# Finding a critical thickness from the ripples of a strained film

## Model and data

A model film, standing for InAs on a GaAs base idealised as rigid, is given a shallow ripple and annealed. The film is an isotropic, linearly elastic continuum with shear modulus $G$, bonded to the base at $z=0$. When flat, it carries an equal biaxial misfit stress $s$. Its surface lies at

$$H(x,t)=h+a(t)\cos kx,\qquad k=2\pi/\lambda,\qquad a\ll h,\quad kh\ll1 .$$

The surface energy $\gamma$ is independent of orientation, strain and thickness. Matter moves by surface diffusion with a constant mobility $M$, without deposition or evaporation, and the film stays in elastic equilibrium.

The following data are made for the exercise. Five films with ripples of wavelength 200 nm are annealed for 100 s, and the amplitude ratio $r=a(t)/a(0)$ is recorded.

| $h$ (nm) | $r$ |
|---|---|
| 0.3 | 0.61 |
| 0.6 | 0.79 |
| 0.9 | 1.11 |
| 1.2 | 1.42 |
| 1.5 | 1.96 |

Each ratio has an independent relative standard error $\eta$ = 0.03. Thicknesses, wavelength and time are taken as error-free, and the largest $kh$ is 0.047. An independent stress reading, also made up, gives $|s|$ = 4.8 ± 0.2 GPa. We assume $G$ = 20 GPa. The task is to find $\gamma$ and $M$, which are parameters of this model and not of real InAs.

## Step 1: the elastic response

> **Predict.** Is the elastic energy density lower at a crest or in a trough? Does the sign of $s$ matter?

Primes denote $\partial/\partial x$. The surface, with normal along $(-H',1)$, is free of traction. To first order in $a$ this requires $\sigma_{xz}=sH'$ and $\sigma_{zz}=0$ at $z=h$.

A horizontal displacement of order $u$ produces a shear stress of order $Gu/h$ and changes $\sigma_{xx}$ by order $Gku$. The force balance $\partial_z\sigma_{xz}=-\partial_x\sigma_{xx}$ then changes the shear stress across the film by a fraction of order $(kh)^2$. The vertical displacement, of order $khu$, contributes a similar fraction to the shear. To leading order the film is therefore in simple shear, uniform in $z$. Since the base does not move, the surface displacement is

$$u_x=\frac{sh}{G}H'.$$

The first-order change in elastic energy density is the original stress times the added strain. No strain is added along $y$, and the flat film has no stress components involving $z$, so

$$\delta w=s\,u_x'=\frac{s^2h}{G}H''.$$

At a crest $H''<0$, and the energy density is lowered for either sign of $s$.

## Step 2: growth or decay

> **Predict.** To leading order in $kh$, how do the critical thickness and the rate of growth or decay depend on wavelength?

The varying part of the chemical potential per unit volume is $\mu=\delta w-\gamma H''$. The volume flux per unit width is $-M\mu'$, so conservation of matter gives $\partial_tH=M\mu''$. Inserting the cosine,

$$\frac{\dot a}{a}=M\gamma k^4\left(\frac{h}{h_c}-1\right),\qquad h_c=\frac{G\gamma}{s^2}.$$

To leading order in $kh$, ripples decay for $h<h_c$ and grow for $h>h_c$. At this order both terms in $\mu$ scale as $k^2$, so $h_c$ is independent of wavelength and the rate scales as $k^4$.

## Step 3: inversion

> **Predict.** Which plot is straight, and what do its slope and zero measure?

Integrating in time gives

$$L\equiv\ln r=b\,(h-h_c),\qquad b=\frac{Ms^2k^4t}{G}.$$

Let bars denote means over the $N=5$ films, and put $S=\sum_i(h_i-\bar h)^2$. Least squares gives

$$b=\frac1S\sum_i(h_i-\bar h)L_i,\qquad h_c=\bar h-\frac{\bar L}{b}.$$

Here $\bar h$ = 0.90 nm, $S$ = 0.90 nm² and $\bar L$ = 0.0796. Hence $b$ = 0.974 nm⁻¹ and $h_c$ = 0.818 nm. The squared residuals, summed and divided by $\eta^2$, give $\chi^2$ = 2.0 for three degrees of freedom.

The inversion of Step 3 is shown as a plot of $L=\ln r$ against $h$ for the five films, at fixed $\lambda$ = 200 nm and $t$ = 100 s. The points lie close to the least-squares line, whose slope is $b$ and whose zero is $h_c$ = 0.818 nm. Ripples decay ($L<0$) on the two films thinner than $h_c$ and grow ($L>0$) on the three thicker ones.

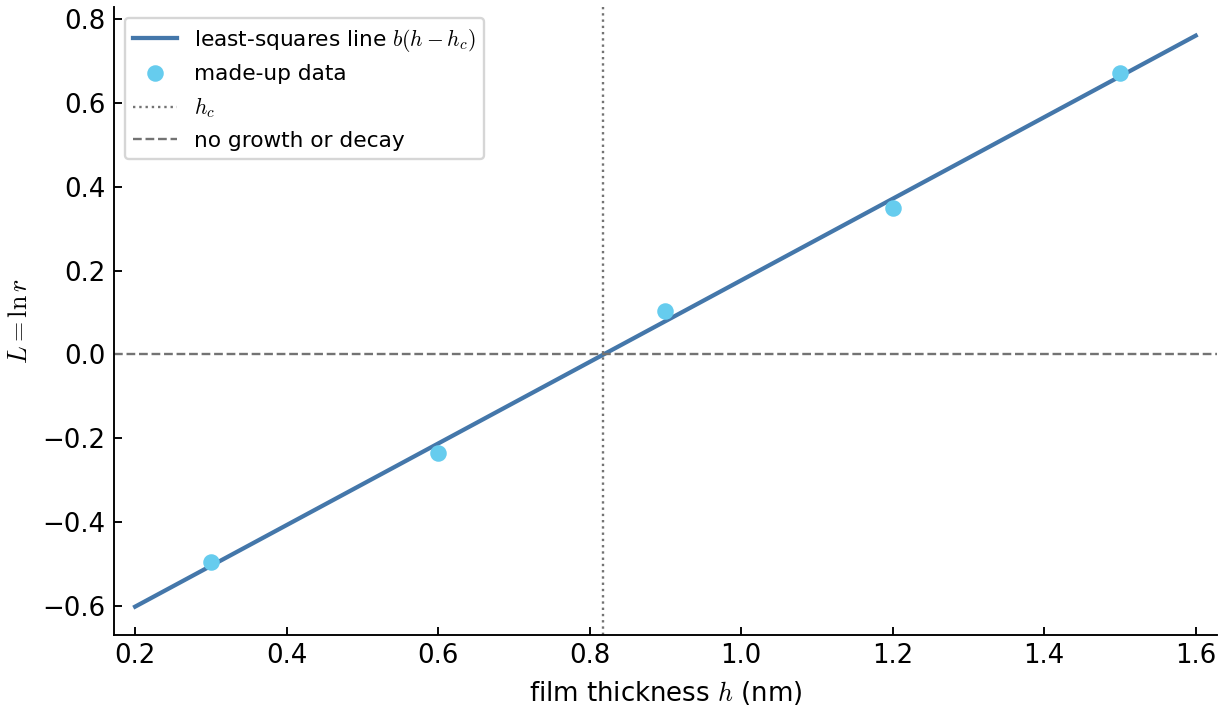

The parameters follow from

$$\gamma=\frac{s^2h_c}{G},\qquad M=\frac{Gb}{s^2k^4t}.$$

We obtain $\gamma$ = 0.94 J/m² and $M$ = 8.7 × 10⁻³³ m⁶/(J s). The data fix $G\gamma$ and $M/G$: doubling the assumed $G$ would halve $\gamma$ and double $M$ with the same fit.

## Step 4: random errors

> **Predict.** Which limits $\gamma$ more, the ripple data or the stress reading?

Write $\Delta$ for a standard error and work to first order. Since $dL=dr/r$, each $L_i$ has error $\eta$. Both $\bar L$ and $b$ are linear in the $L_i$, so

$$(\Delta\bar L)^2=\frac{\eta^2}{N},\qquad(\Delta b)^2=\frac{\eta^2}{S}.$$

Their covariance, $\eta^2\sum_i(h_i-\bar h)/(NS)$, vanishes. From $dh_c=-[d\bar L+(h_c-\bar h)\,db]/b$ it follows that

$$\Delta h_c=\frac{\eta}{b}\sqrt{\frac1N+\frac{(h_c-\bar h)^2}{S}},$$

which is 0.014 nm. At fixed $N$ and $S$, this error is smallest when the thicknesses are centred on $h_c$.

Logarithmic differentiation at fixed $G$ gives

$$\left(\frac{\Delta\gamma}{\gamma}\right)^2=\left(\frac{\Delta h_c}{h_c}\right)^2+\left(\frac{2\Delta s}{s}\right)^2,\qquad\left(\frac{\Delta M}{M}\right)^2=\left(\frac{\Delta b}{b}\right)^2+\left(\frac{2\Delta s}{s}\right)^2.$$

Thus $\Delta\gamma$ = 0.08 J/m², and $M$ is uncertain by 8.9%. The stress reading supplies 96% of the variance of $\gamma$, so it sets the limit.

## Step 5: a calibration error

> **Predict.** Suppose every ratio is too large by a factor $g$ = 1.05. Would the fit reveal it?

Every $L_i$ rises by $\ln g$. The slope, the residuals and $\chi^2$ are unchanged, so the fit gives no warning, and $M$ is unaffected. The inferred $h_c$, however, falls by $(\ln g)/b$ = 0.050 nm, more than three times its standard error. The inferred $\gamma$ falls with it, by 0.058 J/m².